\section*{Vandermonde structure and the sloppy Fisher spectrum of parallel desorption}

\subsection*{1. Desorption model and Fisher matrix}

A platinum electrode film on a wafer carries adsorbed CO on $p\ge 2$ types of surface site. The film is held at constant temperature while a purge removes the gas. The model rests on four premises:
\begin{itemize}
\item CO leaves site type $i$ by a first-order step with rate constant $k_i$.
\item There is no readsorption and no exchange between site types.
\item All site types hold the same number of molecules at time $t=0$.
\item The measured signal is the fraction $y$ of the initial CO that is still on the film, and it does not reveal which site a molecule occupies.
\end{itemize}
Each population obeys $dN_i/dt=-k_iN_i$ with $N_i(0)=N/p$. Adding the solutions and dividing by $N$ gives
\begin{equation}
y(t)=\frac1p\sum_{i=1}^{p}e^{-k_it}.
\end{equation}

The rate constants lie near a common value $k_0$. Their relative deviations serve as the parameters to be inferred:
\begin{equation}
x_i=\frac{k_i}{k_0}-1=\varepsilon u_i,\qquad 0<\varepsilon<1 .
\end{equation}
The numbers $u_i$ are fixed, mutually different and satisfy $|u_i|\le1$. The half-width $\varepsilon$ sets the spread. Readings are taken at $M\ge p$ different positive times $t_m$. With $\tau_m=k_0t_m$ the outputs are
\begin{equation}
y_m(x)=\frac1p\sum_{i=1}^{p}e^{-\tau_m(1+x_i)} .
\end{equation}

Let the readings carry independent Gaussian noise with zero mean and the same known standard deviation $\sigma$. The log-likelihood is then, up to a constant, $-\sum_m(\text{reading}_m-y_m)^2/(2\sigma^2)$. The Fisher information matrix, which is the covariance matrix of the gradient of the log-likelihood, is therefore
\begin{equation}
\mathcal I=\frac{1}{\sigma^2}J^{T}J,\qquad J_{mi}=\frac{\partial y_m}{\partial x_i}.
\end{equation}
The task is to find how the eigenvalues $\lambda_1\ge\lambda_2\ge\dots\ge\lambda_p$ of $J^TJ$ depend on $\varepsilon$.

\subsection*{2. Factorisation from symmetry}

This step uses two properties of the outputs: each $y_m$ is infinitely differentiable for all real $x$, and it keeps its value when any two parameters are exchanged. Equal initial populations provide the second property.

Glaeser's theorem states that such a function is an infinitely differentiable function of the elementary symmetric polynomials of $x_1,\dots,x_p$. Newton's identities express these polynomials through the power sums
\begin{equation}
s_n=\sum_{i=1}^{p}x_i^{\,n},\qquad n=1,\dots,p .
\end{equation}
Hence there are differentiable functions $F_m$ with $y_m=F_m(s_1,\dots,s_p)$. Since $\partial s_n/\partial x_i=n\,x_i^{\,n-1}$, the chain rule gives
\begin{equation}
J_{mi}=\sum_{n=1}^{p}\underbrace{n\,\frac{\partial F_m}{\partial s_n}}_{A_{mn}}\;\underbrace{x_i^{\,n-1}}_{V_{ni}},
\qquad J=AV .
\end{equation}
The matrix $V$ is a $p\times p$ Vandermonde matrix. The $M\times p$ matrix $A$ depends on $x$ continuously, so it tends to a finite matrix $A_0$ as $\varepsilon\to0$.

Inserting $x_i=\varepsilon u_i$ separates the spread from the shape of the distribution:
\begin{equation}
V=DW,\qquad D=\mathrm{diag}(1,\varepsilon,\dots,\varepsilon^{p-1}),\qquad W_{ni}=u_i^{\,n-1}.
\end{equation}
The Vandermonde determinant is
\begin{equation}
\det W=\prod_{i<l}(u_l-u_i).
\end{equation}
It is nonzero because the $u_i$ differ, so $W$ and $V$ are invertible.

\subsection*{3. The matrix $A_0$ for desorption}

Differentiating the outputs gives
\begin{equation}
J_{mi}=-\frac{\tau_m}{p}\,e^{-\tau_m(1+x_i)} .
\end{equation}
A Taylor expansion in $x_i$ up to the power $p-1$ reads
\begin{equation}
J_{mi}=\sum_{n=1}^{p}B_{mn}x_i^{\,n-1}+R_{mi},\qquad
B_{mn}=\frac{e^{-\tau_m}(-\tau_m)^n}{p\,(n-1)!},
\end{equation}
with a remainder $R_{mi}=O(\varepsilon^p)$. In matrix form $J=BV+R$. Subtracting this from $J=AV$ gives $(A-B)V=R$, hence
\begin{equation}
A-B=R\,W^{-1}D^{-1}.
\end{equation}
The largest entry of $D^{-1}$ is $\varepsilon^{-(p-1)}$ and $W^{-1}$ does not depend on $\varepsilon$. The right-hand side is therefore $O(\varepsilon)$, which proves $A_0=B$.

The next section needs $A_0$ to have rank $p$. Take any $p$ of the reading times and the corresponding rows of $B$. Factors common to a row or a column can be taken out of the determinant:
\begin{equation}
\det B_{\rm rows}=\prod_{m}\frac{-\tau_m e^{-\tau_m}}{p}\;\prod_{n=1}^{p}\frac{(-1)^{n-1}}{(n-1)!}\;\prod_{m<m'}(\tau_{m'}-\tau_m).
\end{equation}
The last product is again a Vandermonde determinant. Every factor is nonzero for different positive times, so the rank is $p$.

\subsection*{4. Scaling of the eigenvalues}

The eigenvalues of $J^TJ$ are the squares of the singular values of $J=ADW$. Write $\sigma_j(\cdot)$ for the $j$-th largest singular value. For a matrix $Q$ with $p$ columns, the Courant--Fischer theorem states
\begin{equation}
\sigma_j(Q)=\max_{\dim S=j}\;\min_{v\in S,\;|v|=1}|Qv| .
\end{equation}

Let $\alpha$ and $\alpha'$ be the smallest and largest singular values of $A$. Then $\alpha|z|\le|Az|\le\alpha'|z|$ for every vector $z$. Setting $z=DWv$ and applying the theorem gives
\begin{equation}
\alpha\,\sigma_j(DW)\le\sigma_j(J)\le\alpha'\,\sigma_j(DW).
\end{equation}

A square matrix and its transpose have the same singular values, so $\sigma_j(DW)=\sigma_j(W^TD)$. Let $\omega$ and $\omega'$ be the smallest and largest singular values of $W$. The same argument, now with $W^T$ in the place of $A$, gives
\begin{equation}
\omega\,\varepsilon^{j-1}\le\sigma_j(DW)\le\omega'\,\varepsilon^{j-1},
\end{equation}
because $\sigma_j(D)=\varepsilon^{j-1}$. Combining the two pairs of bounds and squaring yields
\begin{equation}
\alpha^2\omega^2\,\varepsilon^{2(j-1)}\le\lambda_j\le\alpha'^2\omega'^2\,\varepsilon^{2(j-1)} .
\end{equation}

As $\varepsilon\to0$, $\alpha$ and $\alpha'$ tend to the smallest and largest singular values of $A_0$. Both limits are positive because $A_0$ has rank $p$. The numbers $\omega$ and $\omega'$ are positive and independent of $\varepsilon$. Thus $\lambda_j$ scales as $\varepsilon^{2(j-1)}$, and
\begin{equation}
\ln\lambda_j-\ln\lambda_{j+1}=2\ln\frac1\varepsilon+O(1).
\end{equation}
The logarithms of the eigenvalues are evenly spaced up to terms that stay bounded while the spacing itself grows.

\subsection*{5. Determinant and prefactors}

Since $V$ is square, the determinant factorises:
\begin{equation}
\det(J^TJ)=\det(A^TA)\,(\det V)^2=\varepsilon^{p(p-1)}\det(A^TA)\prod_{i<l}(u_l-u_i)^2 .
\end{equation}
The power follows from $\det D=\varepsilon^{0+1+\dots+(p-1)}=\varepsilon^{p(p-1)/2}$. It agrees with the product of the eigenvalue powers, $\sum_{j}2(j-1)=p(p-1)$.

The prefactor of each eigenvalue follows from the sum $E_r$ of all $r\times r$ principal minors of $J^TJ$. This sum equals the sum of all products of $r$ different eigenvalues. Let $K=WW^T$. For index sets $S$ and $T$ with $r$ elements each, let the subscript $ST$ denote the block with rows $S$ and columns $T$. Applying the Cauchy--Binet formula to $J^TJ=W^TD(A^TA)DW$ gives
\begin{equation}
E_r=\sum_{S,T}\varepsilon^{q(S)+q(T)}\det(A^TA)_{ST}\,\det K_{ST},\qquad q(S)=\sum_{n\in S}(n-1).
\end{equation}
The lowest power belongs to $S=T=\{1,\dots,r\}$, for which $q(S)=r(r-1)/2$. Every other pair of sets has a higher power. Define $g_r$ and $\kappa_r$ as the determinants of the upper left $r\times r$ blocks of $A_0^TA_0$ and $K$. Then
\begin{equation}
E_r=\varepsilon^{r(r-1)}\left[g_r\kappa_r+o(1)\right].
\end{equation}

By the bounds of Section 4, the product $\lambda_1\cdots\lambda_r$ scales as $\varepsilon^{r(r-1)}$. Any other product of $r$ eigenvalues is smaller by at least a factor of order $\varepsilon^2$. Hence $E_r=\lambda_1\cdots\lambda_r\,[1+O(\varepsilon^2)]$. Both $g_r$ and $\kappa_r$ are positive, because the columns of $A_0$ and the rows of $W$ are linearly independent. Dividing the result for $r=j$ by that for $r=j-1$, with $g_0=\kappa_0=1$, gives
\begin{equation}
\lambda_j=\varepsilon^{2(j-1)}\,\frac{g_j\,\kappa_j}{g_{j-1}\,\kappa_{j-1}}\,[1+o(1)] .
\end{equation}
The factors $g_j$ contain the reading times, and the factors $\kappa_j$ contain the shape of the rate distribution.

The leading eigenvector also has a simple limit. As $\varepsilon\to0$, every column of $J$ tends to the first column of $A_0$. The matrix $J^TJ$ then tends to $g_1$ times the matrix of ones, whose eigenvector with nonzero eigenvalue has equal components. The best determined combination therefore tends to one proportional to $\sum_i x_i$, that is, to the deviation of the mean rate constant from $k_0$.

\subsection*{6. Numerical illustration}

Consider a model platinum electrode film with four CO site types, so $p=4$, and with
\begin{equation}
u=\left(-1,\,-\tfrac13,\,\tfrac13,\,1\right).
\end{equation}
The common rate constant is assumed to be $k_0=$ 0.02 s$^{-1}$ and the half-width is assumed to be $\varepsilon=$ 0.1. The four rate constants then run from 0.0180 to 0.0220 s$^{-1}$. Twelve readings are taken at equal intervals of 25 s, the first one interval after the start, so $\tau_m$ runs from 0.500 to 6.00. The noise of the measured fraction is assumed to be $\sigma=$ 0.001.

The Jacobian of Section 3 gives the eigenvalues in the second column of the table. The third column holds the leading term of Section 5, without the $o(1)$ correction. The last column uses the Cram\'er--Rao bound: an unbiased estimate of the combination $v_j\cdot x$, where $v_j$ is the unit eigenvector belonging to $\lambda_j$, has a standard deviation of at least $\sigma/\sqrt{\lambda_j}$.

\begin{center}
\begin{tabular}{cccc}
$j$ & $\lambda_j$ & leading term & $\sigma/\sqrt{\lambda_j}$ \\
\hline
1 & 0.128 & 0.124 & 0.00279 \\
2 & 5.11 × 10⁻⁴ & 5.05 × 10⁻⁴ & 0.0442 \\
3 & 7.71 × 10⁻⁷ & 7.71 × 10⁻⁷ & 1.14 \\
4 & 3.76 × 10⁻¹⁰ & 3.84 × 10⁻¹⁰ & 51.6 \\
\end{tabular}
\end{center}

The leading terms agree with the eigenvalues to within one tenth. From one eigenvalue to the next the spectrum falls by 2.40, 2.82 and 3.31 decades. The factor $\varepsilon^2$ accounts for 2.00 decades in each step, and the decreasing prefactors supply the rest.

Halving $\varepsilon$ at fixed $u$ and fixed reading times tests the powers directly. The eigenvalues $\lambda_1$ to $\lambda_4$ then decrease by factors of 1.02, 4.04, 16.0 and 62.9. The scaling law $\varepsilon^{2(j-1)}$ predicts 1, 4, 16 and 64.

The smaller the eigenvalue, the more steeply it falls as the rate constants draw together. The figure plots all four eigenvalues against $\varepsilon$ for the same $u$, with $k_0=$ 0.02 s$^{-1}$ and readings every 25 s. Over the decade of $\varepsilon$ shown, $\lambda_1$ stays nearly level, while $\lambda_2$, $\lambda_3$ and $\lambda_4$ change by about 2, 4 and 6 decades.

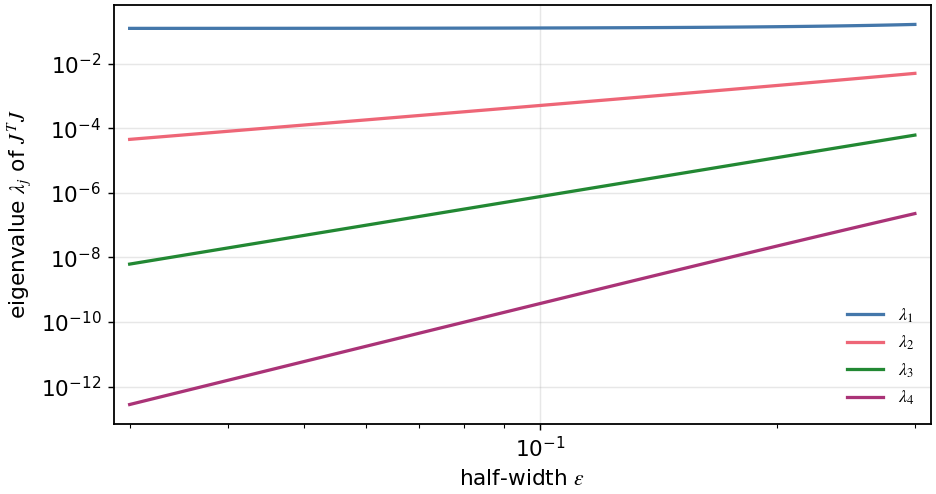

For the first two combinations the bound on the standard deviation is smaller than the half-width $\varepsilon$. For the other two it is larger, so in this model no unbiased estimate from one run resolves them on the scale of the spread. The Fisher information of independent runs adds, and $n$ equal runs lower each bound by the factor $\sqrt n$. Bringing the bound for the fourth combination down to $\varepsilon$ requires
\begin{equation}
n=\frac{\sigma^2}{\varepsilon^2\lambda_4},
\end{equation}
which is 2.7 × 10⁵ runs for the assumed parameters.